\section*{Pumping capacity of a rotating susceptor}

A spinning disc drags the adjacent gas around and throws it outwards. Gas from above replaces it, so the disc acts as a pump. For one face of a disc of radius $R$, turning at angular speed $\omega$ in gas of kinematic viscosity $\nu$, the volume flow drawn in is
\begin{equation}
Q=\kappa\,\pi R^2\sqrt{\nu\omega},
\end{equation}
with a pure number $\kappa$. A model with two exponential modes gives this law in closed form with $\kappa=1$. The complete similarity equations give the same law with $\kappa=$ 0.884.

\subsection*{Premises and equations}

The flow is steady, laminar and axisymmetric, with constant density and viscosity. Far above the disc the gas has no radial or azimuthal motion. The similarity solution of an unbounded disc is applied to the area $r<R$. With $z$ measured upwards from the disc, write the radial, azimuthal and axial velocities as
\begin{equation}
u=r\omega F(\zeta),\qquad v=r\omega G(\zeta),\qquad w=\sqrt{\nu\omega}\,H(\zeta),\qquad \zeta=z\sqrt{\omega/\nu}.
\end{equation}
The pressure then depends on $z$ alone, and continuity and the two horizontal momentum equations become
\begin{equation}
F=-H'/2,\qquad F''=F^2-G^2+HF',\qquad G''=2FG+HG'.
\end{equation}
No slip and an impermeable disc require $F(0)=0$, $G(0)=1$ and $H(0)=0$. Far away $F$ and $G$ vanish. Define $\kappa=-H(\infty)$, which is positive for gas moving towards the disc.

The capacity can be counted in two ways. The axial flow through a distant plane of area $\pi R^2$ is $\kappa\pi R^2\sqrt{\nu\omega}$. The radial flow through the cylinder $r=R$ is
\begin{equation}
2\pi R\int_0^\infty u\,dz
=2\pi R^2\sqrt{\nu\omega}\int_0^\infty F\,d\zeta
=\kappa\pi R^2\sqrt{\nu\omega},
\end{equation}
because continuity gives $\int_0^\infty F\,d\zeta=[H(0)-H(\infty)]/2=\kappa/2$. The two counts agree, and the dependence on $R$, $\nu$ and $\omega$ is fixed before any profile is known. What remains is the number $\kappa$.

\subsection*{The two-mode model}

Far from the disc, $H$ tends to $-\kappa$ and products of small quantities drop out. The momentum equations reduce to $F''=-\kappa F'$ and $G''=-\kappa G'$, so both profiles decay as $e^{-\kappa\zeta}$. The inflow speed therefore also sets the decay rate. Let $x=e^{-\kappa\zeta}$ and keep two powers:
\begin{equation}
F=Ax+A_2x^2,\qquad G=Bx+B_2x^2,\qquad
H=-\kappa+2\kappa^{-1}Ax+\kappa^{-1}A_2x^2 .
\end{equation}
The form of $H$ follows from continuity. One power would not suffice: $F(0)=0$ would give $A=0$, so $H$ would equal $-\kappa$ everywhere and could not vanish at the disc.

The model is defined by satisfying the momentum equations through order $x^2$ and the wall conditions in full. The terms in $x$ balance already. Those in $x^2$ give
\begin{equation}
4\kappa^2A_2=-A^2-B^2+2\kappa^2A_2,\qquad
4\kappa^2B_2=2\kappa^2B_2,
\end{equation}
and hence
\begin{equation}
A_2=-\frac{A^2+B^2}{2\kappa^2},\qquad B_2=0.
\end{equation}
At the disc $x=1$. The three wall conditions are
\begin{equation}
A+A_2=0,\qquad B=1,\qquad A=(\kappa^2-A_2)/2 .
\end{equation}
The first and third give $A=\kappa^2$ and $A_2=-\kappa^2$. Inserting these in the expression for $A_2$ leaves
\begin{equation}
\kappa^2=\frac{\kappa^4+1}{2\kappa^2}
\quad\Longrightarrow\quad \kappa^4=1 .
\end{equation}
The decaying solution has $\kappa=1$, and the profiles are
\begin{equation}
F=e^{-\zeta}-e^{-2\zeta},\qquad G=e^{-\zeta},\qquad H=-(1-e^{-\zeta})^2 .
\end{equation}
They show the mechanism in elementary functions. Rotation is largest at the disc, where $G=1$. The outward velocity vanishes at the disc and far away, and peaks at $\zeta=$ 0.693. The downward velocity grows from zero to $\sqrt{\nu\omega}$. The model capacity is
\begin{equation}
Q_2=\pi R^2\sqrt{\nu\omega}.
\end{equation}

Continuity holds identically in this model. The momentum equations do not: with $x=e^{-\zeta}$,
\begin{equation}
F^2-G^2+HF'-F''=3x^3-x^4,\qquad 2FG+HG'-G''=-x^3 .
\end{equation}
These remainders begin at the first order that was dropped. They are the reason why the coefficient must be compared with the complete solution.

\subsection*{The complete coefficient}

Continue the same expansion to higher powers. Set $q=(B/A)^2$ and $y=(A/\kappa^2)e^{-\kappa\zeta}$, and write
\begin{equation}
F=\kappa^2\sum_{n\ge1}f_ny^n,\qquad
G=\kappa^2\sqrt q\sum_{n\ge1}g_ny^n,\qquad
H=-\kappa\Bigl(1-2\sum_{n\ge1}\frac{f_n}{n}y^n\Bigr),
\end{equation}
with $f_1=g_1=1$. Equating powers gives, for $n\ge2$,
\begin{equation}
n(n-1)f_n=\sum_{k=1}^{n-1}\Bigl[\Bigl(1-\frac{2(n-k)}{k}\Bigr)f_kf_{n-k}-q\,g_kg_{n-k}\Bigr],
\end{equation}
\begin{equation}
n(n-1)g_n=2\sum_{k=1}^{n-1}\Bigl(1-\frac{n-k}{k}\Bigr)f_kg_{n-k}.
\end{equation}
The disc lies at some value $y=Y$. The conditions $F=0$ and $H=0$ there determine $q$ and $Y$, after which $G=1$ determines $\kappa$:
\begin{equation}
\kappa=\Bigl(\sqrt q\sum_{n\ge1}g_nY^n\Bigr)^{-1/2}.
\end{equation}
Stopping at $n=2$ returns $q=Y=\kappa=1$, the model above.

For the complete problem the terms are carried to $n=12$. The partial sums ending at $n=6$ to $n=12$ are averaged with the binomial weights $1,6,15,20,15,6,1$, divided by 64, which damps their alternation. The conditions $F=0$ and $H=0$ are solved in turn for $Y$ and $q$, starting from $q=$ 1.7. The numerical solution is $q=$ 1.69, $Y=$ 1.18 and $\kappa=$ 0.884.

A momentum balance tests this solution. Integrating the azimuthal equation over $\zeta$, and using continuity in an integration by parts, gives
\begin{equation}
-G'(0)=4\int_0^\infty FG\,d\zeta .
\end{equation}
The series gives 0.616 for the left side and 0.616 for the right.

\subsection*{Numbers for an oxide reactor}

Take a disc of radius 100 mm in nitrogen at 100 mbar, with a molecular mass of 28 amu. The model gas has an assumed uniform temperature of 700 K and an assumed dynamic viscosity of 30 $\mu$Pa\,s. The assumed rotation rate is 15 revolutions per second. For an ideal gas of molecular mass $m$ and dynamic viscosity $\mu$,
\begin{equation}
\nu=\frac{\mu k_{\mathrm B}T}{pm},
\end{equation}
which gives $\nu=$ 6.24 cm$^2$/s. The angular speed is $\omega=$ 94.2 rad/s, the velocity scale $\sqrt{\nu\omega}$ is 0.242 m/s, and the length scale $\sqrt{\nu/\omega}$ is 2.57 mm.

A mass-flow setting counts gas at standard conditions, here 273.15 K and 1 atm. With $p_0$ and $T_0$ for these conditions, the ideal-gas conversion is
\begin{equation}
Q_{\mathrm{std}}=Q\,\frac{p}{p_0}\,\frac{T_0}{T}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Quantity & Two modes & Complete equations\\ \hline
$\kappa$ & 1 & 0.884\\
$F'(0)$ & 1 & 0.510\\
$-G'(0)$ & 1 & 0.616\\
$Q$ at reactor conditions (L/min) & 457 & 404\\
$Q_{\mathrm{std}}$ (standard L/min) & 17.6 & 15.6
\end{tabular}
\end{center}

The two-mode capacity exceeds the complete one by 13.1\%. This ratio is the same for every $R$, $\nu$ and $\omega$, since both results contain the same factor $\pi R^2\sqrt{\nu\omega}$. The wall slopes differ by larger fractions: the model is suited to explaining the pumping law, while the complete coefficient should be used to size the feed.

\subsection*{What a low feed implies}

Place the disc below a ceiling and let all feed enter through the part of the ceiling above the disc. The exhaust lies outside $r=R$. Neglect the net volume consumed or released by the deposition reaction. Let $Q_{\mathrm f}$ be the feed, converted to reactor pressure and temperature. Suppose that the layer on the disc still carries its free-disc outflow $Q$. Volume balance for the cylinder between disc and ceiling then gives the net outflow through the rest of its side:
\begin{equation}
Q_{\mathrm{rest}}=Q_{\mathrm f}-Q .
\end{equation}
If $Q_{\mathrm f}<Q$, this is negative, so gas returns inwards above the layer. All gas outside the cylinder has already passed over the disc region, because the feed enters inside it. The returning gas is therefore recirculated gas, which can carry reaction products back over the wafer.

For an assumed feed of 10 standard L/min, the demand from the complete equations leaves a return flow of 5.57 standard L/min. Demand equals feed at the angular speed
\begin{equation}
\omega_{\mathrm m}=\frac{1}{\nu}\left(\frac{Q_{\mathrm f}}{\kappa\pi R^2}\right)^2,
\end{equation}
which corresponds to 6.19 revolutions per second. Under the stated premises, the shortfall disappears if the rotation is slowed to this rate or the feed is raised to 15.6 standard L/min at the original rate.

At which rotation rates does a feed of 10 standard L/min cover the demand of the disc? The figure shows the demand $Q_{\mathrm{std}}$ against rotation rate for nitrogen, with $R=$ 100 mm, $p=$ 100 mbar, $T=$ 700 K and $\mu=$ 30 $\mu$Pa\,s held fixed. The complete curve meets the feed line at 6.19 revolutions per second, beyond which the gap between them is the return flow; the two-mode curve lies higher and meets the line at a lower rate.

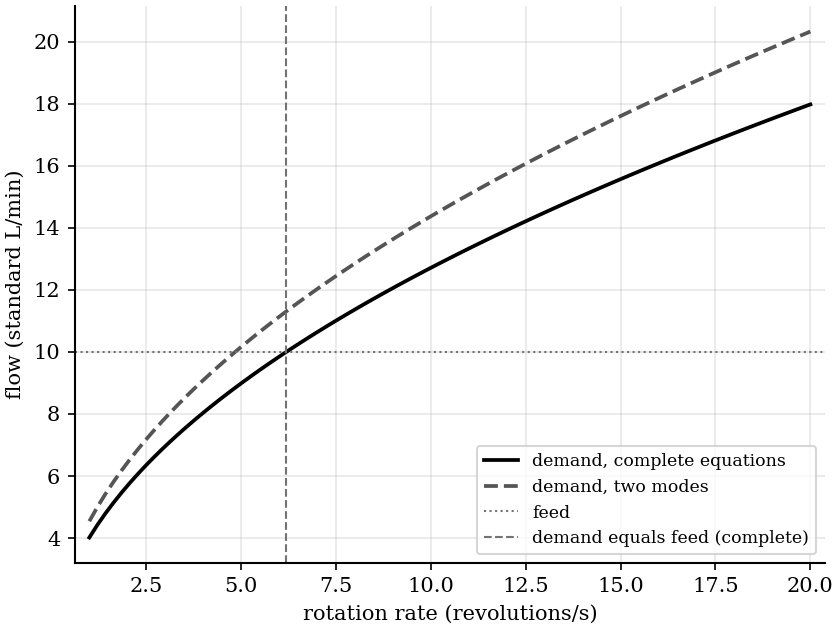

Pressure acts differently on the two measures of flow. At fixed temperature, rotation rate and dynamic viscosity, $\nu\propto1/p$. Hence $Q\propto p^{-1/2}$, but
\begin{equation}
Q_{\mathrm{std}}\propto pQ\propto p^{1/2}.
\end{equation}
Doubling the pressure lowers the volume flow at reactor conditions by a factor 1.41 and raises the required mass-flow setting by the same factor.